# Gradient expansion of the exchange hole: on-top value, sign and normalisation

## Premises and conventions

1. Hartree atomic units are used in the derivation.
2. The system is spin-unpolarised and at zero temperature. The real orbitals $\varphi_i$ of a Kohn–Sham Hamiltonian $H=-\tfrac12\nabla^2+v(\mathbf r)$, bounded below, are doubly occupied up to the chemical potential $\mu$.
3. The potential is smooth, and $\mu>v(\mathbf r)$ at the reference point $\mathbf r$.
4. The gradient expansion is the formal series ordered by the total number of spatial derivatives of $v$ or of the density $n$, taken at fixed separation $\mathbf u$ from $\mathbf r$. Transforms are applied term by term, and terms beyond second order are dropped.

The spin-summed density matrix, the density and the exchange hole are

$$\gamma(\mathbf r',\mathbf r)=2\sum_{\epsilon_i<\mu}\varphi_i(\mathbf r')\varphi_i(\mathbf r),\qquad n(\mathbf r)=\gamma(\mathbf r,\mathbf r),\qquad n_x(\mathbf r,\mathbf u)=-\frac{\gamma(\mathbf r+\mathbf u,\mathbf r)^2}{2n(\mathbf r)}.\tag{1}$$

The exchange energy is $E_x=\int n\,\varepsilon_x\,d^3r$ with $\varepsilon_x=\tfrac12\int (n_x/u)\,d^3u$. The spherical Bessel functions are $j_0(t)=\sin t/t$ and $j_1(t)=(\sin t-t\cos t)/t^2$. They obey $tj_1=j_0-\cos t$, $j_0'=-j_1$ and $j_1'=j_0-2j_1/t$.

## Step 1. Three conditions on the unexpanded hole

Setting $\mathbf u=0$ in (1) gives the **on-top value**

$$n_x(\mathbf r,0)=-\tfrac12n(\mathbf r).\tag{2}$$

The square of a real number is non-negative, which gives **negativity**,

$$n_x(\mathbf r,\mathbf u)\le0.\tag{3}$$

Orthonormality of the orbitals gives $\int\gamma(\mathbf r',\mathbf r)^2d^3r'=4\sum_i\varphi_i(\mathbf r)^2=2n(\mathbf r)$, and hence the **normalisation**

$$\int n_x(\mathbf r,\mathbf u)\,d^3u=-1.\tag{4}$$

## Step 2. Expansion of the Bloch matrix

The Bloch matrix $C(\mathbf u,\beta)=\langle\mathbf r+\mathbf u|e^{-\beta H}|\mathbf r\rangle$ solves $\partial_\beta C=\tfrac12\nabla_u^2C-v(\mathbf r+\mathbf u)C$ and tends to $\delta(\mathbf u)$ as $\beta\to0$. Expand the potential about the reference point,

$$v(\mathbf r+\mathbf u)=v_0+\mathbf g\cdot\mathbf u+\tfrac12\,\mathbf u\cdot\mathsf h\,\mathbf u+\dots$$

Here $\mathbf g=\nabla v$ is of first order, and the matrix $h_{ij}=\partial_i\partial_jv$, whose trace is $\nabla^2v$, is of second order. Factor out the solution for the constant potential $v_0$:

$$C=C_0\,e^{W},\qquad C_0=(2\pi\beta)^{-3/2}e^{-u^2/2\beta-\beta v_0}.$$

Since $\nabla_uC_0=-(\mathbf u/\beta)C_0$, the Bloch equation becomes

$$\Big(\partial_\beta+\frac{\mathbf u\cdot\nabla_u}{\beta}\Big)W=\tfrac12\nabla_u^2W+\tfrac12|\nabla_uW|^2-\mathbf g\cdot\mathbf u-\tfrac12\,\mathbf u\cdot\mathsf h\,\mathbf u,$$

with $W\to0$ as $\beta\to0$. The operator on the left multiplies a term of degree $m$ in $\beta$ and degree $l$ in $\mathbf u$ by $(m+l)/\beta$, so the equation can be solved term by term.

At first order the source $-\mathbf g\cdot\mathbf u$ gives $W_1=-\tfrac12\beta\,\mathbf g\cdot\mathbf u$. At second order there are three sources:

- The curvature term gives $-\tfrac16\beta\,\mathbf u\cdot\mathsf h\,\mathbf u$.
- Half the Laplacian of that result is $-\tfrac16\beta\nabla^2v$, which gives $-\tfrac1{12}\beta^2\nabla^2v$.
- The term $\tfrac12|\nabla_uW_1|^2=\tfrac18\beta^2g^2$ gives $\tfrac1{24}\beta^3g^2$.

Their sum is $W_2$. Expanding $e^W=1+W_1+W_2+\tfrac12W_1^2$ yields

$$\frac{C}{C_0}=1-\beta\Big(\frac{\mathbf g\cdot\mathbf u}{2}+\frac{\mathbf u\cdot\mathsf h\,\mathbf u}{6}\Big)+\beta^2\Big(\frac{(\mathbf g\cdot\mathbf u)^2}{8}-\frac{\nabla^2v}{12}\Big)+\beta^3\frac{g^2}{24}.\tag{5}$$

## Step 3. The density matrix as a function of the potential

As an operator, $\gamma=2\,\theta(\mu-H)$, where $\theta$ is the unit step. Therefore $\int e^{-\beta\mu}\gamma\,d\mu=2C/\beta$, and each additional factor $\beta$ in (5) corresponds to one derivative $D=\partial/\partial\mu$ acting on the density matrix that belongs to $C_0$. With $k^2/2=\mu-v_0$, that matrix is the one of a filled Fermi sphere:

$$\gamma_0=2\int_{p<k}\frac{d^3p}{(2\pi)^3}e^{i\mathbf p\cdot\mathbf u}=\frac{1}{\pi^2u}\int_0^kp\sin pu\,dp=\frac{\sin ku-ku\cos ku}{\pi^2u^3}.$$

Because $D=k^{-1}\partial_k$,

$$D\gamma_0=\frac{\sin ku}{\pi^2u},\qquad D^2\gamma_0=\frac{\cos ku}{\pi^2k},\qquad D^3\gamma_0=-\frac{\cos ku+ku\sin ku}{\pi^2k^3}.$$

Equation (5) then translates into

$$\gamma=\gamma_0-\Big(\frac{\mathbf g\cdot\mathbf u}{2}+\frac{\mathbf u\cdot\mathsf h\,\mathbf u}{6}\Big)D\gamma_0+\Big(\frac{(\mathbf g\cdot\mathbf u)^2}{8}-\frac{\nabla^2v}{12}\Big)D^2\gamma_0+\frac{g^2}{24}D^3\gamma_0.\tag{6}$$

Its limit $u\to0$ is the density,

$$n=\frac{k^3}{3\pi^2}-\frac{\nabla^2v}{12\pi^2k}-\frac{g^2}{24\pi^2k^3}.\tag{7}$$

## Step 4. Elimination of the potential

Define the local Fermi wave number, the reduced separation and the reduced derivatives of the density:

$$k_F=(3\pi^2n)^{1/3},\qquad t=k_Fu,\qquad \mathbf s=\frac{\nabla n}{2k_Fn},\qquad Q_{ij}=\frac{\partial_i\partial_jn}{4k_F^2n}.$$

With $\hat{\mathbf u}=\mathbf u/u$, abbreviate $q=\operatorname{tr}\mathsf Q$, $a=\mathbf s\cdot\hat{\mathbf u}$ and $b=\hat{\mathbf u}\cdot\mathsf Q\,\hat{\mathbf u}$. The quantities $s$ and $a$ are of first order; $q$ and $b$ are of second order.

Write $k^2/2=k_F^2/2+\Delta$. The first term of (7) becomes $n+k_F\Delta/\pi^2$, so (7) requires

$$\Delta=\frac{\nabla^2v}{12k_F^2}+\frac{g^2}{24k_F^4}.$$

This shift is of second order. It adds $\Delta\,D\gamma_0$ to the leading term of (6), while in the other terms $k$ can be replaced by $k_F$. Dividing by $n=k_F^3/3\pi^2$ gives

$$\frac\gamma n=f-\frac{3\,\mathbf g\cdot\mathbf u+\mathbf u\cdot\mathsf h\,\mathbf u}{2k_F^2}\,j_0+\frac{3(\mathbf g\cdot\mathbf u)^2}{8k_F^4}\cos t+\frac{\nabla^2v}{4k_F^4}\,tj_1+\frac{g^2}{8k_F^6}\,(tj_1-t\sin t),$$

where $f=3j_1/t$ and the Bessel functions have the argument $t$.

The derivatives of $\Delta$ are of third and higher order. Hence $\mathbf g$ and $\mathsf h$ follow from differentiating $v=\mu-\tfrac12(3\pi^2n)^{2/3}$:

$$\mathbf g=-\tfrac23k_F^3\,\mathbf s,\qquad h_{ij}=-\tfrac43k_F^4\big(Q_{ij}-\tfrac13s_is_j\big).$$

Substitution gives the density matrix in terms of the density:

$$\frac\gamma n=f+a\sin t+P,\tag{8}$$

$$P=\tfrac23\,b\,t\sin t-\tfrac13\,q\,tj_1+a^2\big(\tfrac16t^2\cos t-\tfrac29t\sin t\big)+s^2\big(\tfrac16tj_1-\tfrac1{18}t\sin t\big).$$

The three terms of (8) are of order zero, one and two.

## Step 5. Squaring and spherical averaging

Write $n_x=-\tfrac12n\,y$, so that $y=(\gamma/n)^2$. Through second order,

$$y=f^2+2af\sin t+a^2\sin^2t+2fP.\tag{9}$$

The terms $2aP\sin t$ and $P^2$, of third and fourth order, have been dropped. They are needed to complete the square, so the argument that proved (3) does not apply to (9).

The normalisation integral and $\varepsilon_x$ depend on the hole through its average over the directions of $\mathbf u$. The average of $\hat u_i\hat u_j$ is $\delta_{ij}/3$, so $a$ averages to zero, $a^2$ to $s^2/3$ and $b$ to $q/3$. Using $2f=6j_1/t$, the averaged hole is

$$\bar n_x=-\tfrac12n\,\bar y,\qquad \bar y=J(t)+s^2A(t)+qB(t),\tag{10}$$

with

$$J=\frac{9j_1^2}{t^2},\qquad A=\tfrac13\sin^2t+j_1\big(\tfrac13t\cos t-\tfrac79\sin t\big)+j_1^2,\qquad B=\tfrac43j_1\sin t-2j_1^2.\tag{11}$$

The local term $J$ is the hole of the uniform gas of density $n(\mathbf r)$.

## Step 6. Behaviour at large separation

Insert the explicit form of $j_1$ and use $t^2j_1^2=\cos^2t-(\sin^2t/t)'$, where the prime means $d/dt$. In terms of the double angle,

$$t^2A=-\tfrac13t^2\cos2t+\tfrac59t\sin2t+\tfrac19+\tfrac89\cos2t-\Big(\frac{\sin^2t}{t}\Big)',$$

$$t^2B=-\tfrac23t\sin2t-\tfrac13-\tfrac53\cos2t+2\Big(\frac{\sin^2t}{t}\Big)'.\tag{12}$$

For $t\to\infty$ it follows that

$$J=\frac{9\cos^2t}{t^4}+O(t^{-5}),\qquad A=-\tfrac13\cos2t+O(t^{-1}),\qquad B=-\frac{2\sin2t}{3t}+O(t^{-2}).\tag{13}$$

**The local term decays as $u^{-4}$, whereas the $s^2$ term oscillates as $\cos2k_Fu$ with constant amplitude.** The envelopes $9/t^4$ and $s^2/3$ of these leading terms cross at

$$t_*=(27/s^2)^{1/4}.\tag{14}$$

For every $s\neq0$ the correction thus outgrows the term it corrects, and the expansion is not uniform in $u$.

The undamped term can be traced to a phase. Since $\nabla k_F=\tfrac23k_F^2\mathbf s$, the Fermi wave number at the midpoint $\mathbf r+\mathbf u/2$, multiplied by $u$, is $t+at^2/3$ through first order. Putting this phase into the tail $-3\cos t/t^2$ of $f$ and expanding in $a$ gives

$$-\frac{3}{t^2}\cos\Big(t+\frac{at^2}{3}\Big)=-\frac{3\cos t}{t^2}+a\sin t+\tfrac16a^2t^2\cos t+\dots$$

These are the fastest-growing terms of (8) in each order. Each power of $a$ brings a factor $t^2$. In the square, the second-order term therefore carries $t^4$, which cancels the decay $t^{-4}$ and leaves $-a^2\cos2t$. Its spherical average is the term $-\tfrac13s^2\cos2t$ found in (13).

## Step 7. Test of the three conditions

### (a) The on-top value survives

At $t=0$ we have $f=1$, $\sin t=0$ and $P=0$, so $y=1$ for all $\mathbf s$ and $\mathsf Q$. The Taylor series of (11) gives

$$\bar y=1-\Big(\frac15-\frac{8}{27}s^2-\frac29q\Big)t^2+O(t^4).$$

Condition (2) holds. The gradient terms of (7) have been absorbed into $k_F$ by the shift $\Delta$, so none remains at $u=0$.

### (b) Negativity fails

At $t=m\pi$, with $m$ a positive integer, $\sin t=0$ and $j_1=-\cos t/t$. Equations (10) and (11) reduce to

$$\bar y(m\pi)=\frac{9}{(m\pi)^4}+\frac{s^2-2q}{(m\pi)^2}-\frac{s^2}{3}.\tag{15}$$

For $s\ne0$ this is negative for all sufficiently large $m$. By continuity the averaged hole is then positive in infinitely many spherical shells.

For $s=0$ and $q\ne0$ the averaged hole factorises:

$$\bar y=j_1\Big[\Big(\frac9{t^2}-2q\Big)j_1+\tfrac43q\sin t\Big].$$

At a positive zero of $j_1$ we have $\tan t=t$, so $\sin t\ne0$ and $j_1'=j_0\ne0$. The first factor changes sign there and the bracket does not, so $\bar y$ again takes negative values.

A positive spherical average requires $n_x>0$ in some direction. Condition (3) is therefore violated unless $s=q=0$.

### (c) Normalisation fails

The hole content of the sphere $u<T/k_F$ is

$$N(T)=\int_{u<T/k_F}n_x\,d^3u=-\frac{2}{3\pi}\int_0^Tt^2\,\bar y\,dt,\tag{16}$$

where $2\pi n/k_F^3=2/3\pi$ has been used. Condition (4) demands $N(T)\to-1$ as $T\to\infty$.

For the local term, the derivative rules for $j_0$ and $j_1$ give $[t(j_0^2+j_1^2)]'=j_0^2-3j_1^2$. An integration by parts gives $\int_0^Tj_0^2\,dt=\operatorname{Si}(2T)-Tj_0(T)^2$, where $\operatorname{Si}$ is the sine integral. Together they yield

$$N_0(T)=-\frac2\pi\Big[\operatorname{Si}(2T)-T\big(2j_0(T)^2+j_1(T)^2\big)\Big].$$

As $\operatorname{Si}(\infty)=\pi/2$, this tends to $-1$. The local term exhausts the sum rule, and the gradient terms would have to integrate to zero. Integrating (12) gives instead

$$N(T)=N_0(T)-\frac{2}{3\pi}\big[s^2I_A(T)+q\,I_B(T)\big],\tag{17}$$

$$I_A=-\tfrac16T^2\sin2T-\tfrac49T\cos2T+\tfrac19T+\tfrac23\sin2T-\frac{\sin^2T}{T},$$

$$I_B=-\tfrac23T\sin^2T-\sin2T+\frac{2\sin^2T}{T}.$$

For $s\ne0$,

$$N(T)=\frac{s^2}{9\pi}T^2\sin2T+O(T),$$

which oscillates with growing amplitude. For $s=0$ and $q\ne0$, $N(T)=(4q/9\pi)\,T\sin^2T+O(1)$, which is also unbounded. In both cases the integral in (4) has no limit.

## Step 8. Removing the Laplacian does not restore the conditions

At each $u$, the hole enters $E_x$ through $\int n^2\bar y\,d^3r$. Suppose that the expansion is applied at every $\mathbf r$ and that surface terms vanish, as they do for a periodic density integrated over one cell. At fixed $u$ both $n/k_F^2$ and $t$ are proportional to $n^{1/3}$, so

$$\int n^2qB\,d^3r=\int\frac{nB}{4k_F^2}\nabla^2n\,d^3r=-\int|\nabla n|^2\frac{d}{dn}\Big(\frac{nB}{4k_F^2}\Big)d^3r=-\frac13\int n^2s^2\,(tB)'\,d^3r.$$

The function $\tilde y=J+s^2\tilde A$, with $\tilde A=A-\tfrac13(tB)'$, therefore has the same system average as $\bar y$. From (12),

$$\tilde A=\tfrac19\cos2t-\frac{5\sin2t}{9t}-\frac{\cos2t}{t^2}+\frac{\sin2t}{t^3}-\frac{\sin^2t}{t^4}.\tag{18}$$

Near the origin $\tilde A=\tfrac2{27}t^2+O(t^4)$, so the on-top value is kept. At large separation the undamped term is now $+\tfrac19s^2\cos2k_Fu$. Its coefficient has changed from $-\tfrac13$ to $+\tfrac19$, but for $s\ne0$ it still makes $\tilde y$ negative in infinitely many shells. The gradient contribution to the normalisation is proportional to

$$\int_0^Tt^2\tilde A\,dt=\tfrac1{18}T^2\sin2T+\tfrac13T\cos2T-\tfrac23\sin2T+\frac{\sin^2T}{T},$$

which again has no limit. Both forms of the second-order hole thus keep (2) and violate (3) and (4).

## Step 9. The real-space cutoff

We apply the cutoff to the spherically averaged hole (10). Negativity is restored by setting the hole to zero wherever $\bar y<0$. This operation by itself leaves an infinite hole content: by (13), the remaining lobes of $t^2\bar y$ have areas that grow without bound unless $s=q=0$. A second cut, at a finite radius $u_c=T_c/k_F$, is therefore required:

$$\bar n_x^{\,c}=-\tfrac12n\,\bar y\;\theta(\bar y)\,\theta(T_c-t),\qquad \frac{2}{3\pi}\int_0^{T_c}t^2\max(\bar y,0)\,dt=1.\tag{19}$$

The integral in (19) is a continuous, non-decreasing and unbounded function of its upper limit, and it starts from zero. A solution therefore exists, and $T_c$ is defined as the smallest one. The cut hole satisfies (3) and (4) by construction. It satisfies (2) because $\bar y$ is positive near $t=0$, where neither cut acts.

Its exchange energy per electron is a finite integral. The identity $(j_0^2+j_1^2)'=-4j_1^2/t$ gives $\int_0^\infty tJ\,dt=\tfrac94$, so the local term alone yields $\varepsilon_x^{0}=-3k_F/4\pi$, and

$$\varepsilon_x^{c}=-\frac{k_F}{3\pi}\int_0^{T_c}t\max(\bar y,0)\,dt=F_x\,\varepsilon_x^{0},\qquad F_x=\frac49\int_0^{T_c}t\max(\bar y,0)\,dt.\tag{20}$$

## Step 10. Numerical illustration: a model silicon bond region

Represent the valence density around a bond centre by a Gaussian bond charge on a uniform background,

$$n(r)=n_b+n_1e^{-r^2/d^2}.$$

The assumed parameters are $n_b$ = 0.2 Å⁻³, $n_1$ = 0.4 Å⁻³ and $d$ = 1 Å. All results below belong to this model and are not measured properties of silicon. Place the reference electron on the flank of the bond charge, at $r$ = 1 Å. The derivatives are

$$|\nabla n|=\frac{2r}{d^2}\,n_1e^{-r^2/d^2},\qquad \nabla^2n=\Big(\frac{4r^2}{d^4}-\frac{6}{d^2}\Big)n_1e^{-r^2/d^2}.$$

They give $n$ = 0.347 Å⁻³, $k_F$ = 2.17 Å⁻¹, $s$ = 0.195 and $q$ = −0.0448.

**On-top value.** The hole at zero separation is $-n/2$ = −0.174 Å⁻³, with or without the gradient terms.

**Sign.** The undamped term of $\bar y$ has the amplitude $s^2/3$ = 0.0127. By (14) it matches the envelope of the local term at $t_*$ = 5.16, that is, at a separation of 2.37 Å. Equation (15) gives the following values.

| $t$ | $u$ (Å) | $J$ | $\bar y$ |
|---|---|---|---|
| $\pi$ | 1.44 | 0.0924 | 0.0927 |
| $2\pi$ | 2.89 | 0.0058 | -0.0037 |
| $3\pi$ | 4.33 | 0.0011 | -0.0101 |
| $4\pi$ | 5.78 | 0.0004 | -0.0115 |

In the last three rows $\bar y$ is negative, so the hole has the wrong sign.

**Normalisation.** Equation (17), evaluated at radii where $\sin2T=\mp1$, gives:

| $T$ | radius (Å) | $N_0(T)$ | $N(T)$ |
|---|---|---|---|
| $(4-\tfrac14)\pi$ | 5.42 | -0.915 | -1.134 |
| $(4+\tfrac14)\pi$ | 6.14 | -0.931 | -0.760 |
| $(10-\tfrac14)\pi$ | 14.1 | -0.968 | -2.339 |
| $(10+\tfrac14)\pi$ | 14.8 | -0.971 | 0.278 |

The local hole content approaches $-1$. The second-order content swings to both sides of $-1$ with growing amplitude, and in the last row it is positive.

The two hole contents stay close up to about $t_*$ = 5.16; beyond it $N_0(T)$ creeps towards $-1$, while $N(T)$ oscillates ever more widely, its leading term growing as $T^2$. Both are plotted against the reduced radius $T$ of the sphere, from (17) with $s$ = 0.195 and $q$ = −0.0448 held fixed. By (16), every interval in which $N(T)$ rises is a shell where the hole has the wrong sign, so the one curve shows the failure of both (3) and (4).

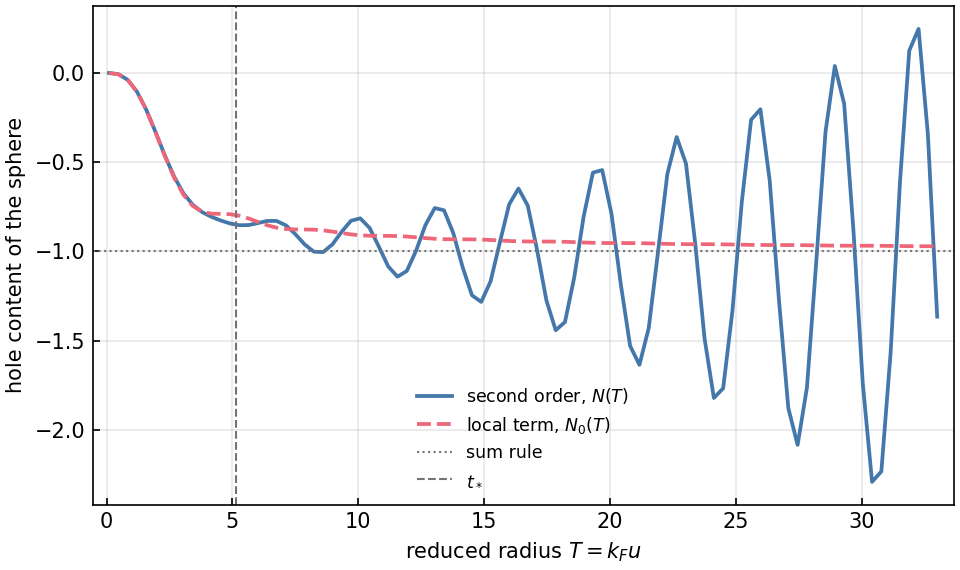

**Cutoff.** The first shell of wrong sign lies between the zeros $t_1$ = 5.43 and $t_2$ = 6.57 of $\bar y$, at separations from 2.50 Å to 3.02 Å. It holds the positive content $\Delta N=N(t_2)-N(t_1)$ = 0.0275. With this shell removed, condition (19) reads $N(T_c)-\Delta N=-1$. Its solution lies in the next interval of positive $\bar y$, at $T_c$ = 7.95, so the cutoff radius is $u_c$ = 3.66 Å.

The cut hole has the on-top value $-n/2$, is nowhere positive and integrates to $-1$. Equation (20) gives it $F_x$ = 1.022 and an exchange energy per electron of −7.64 eV, against −7.47 eV for the local term alone.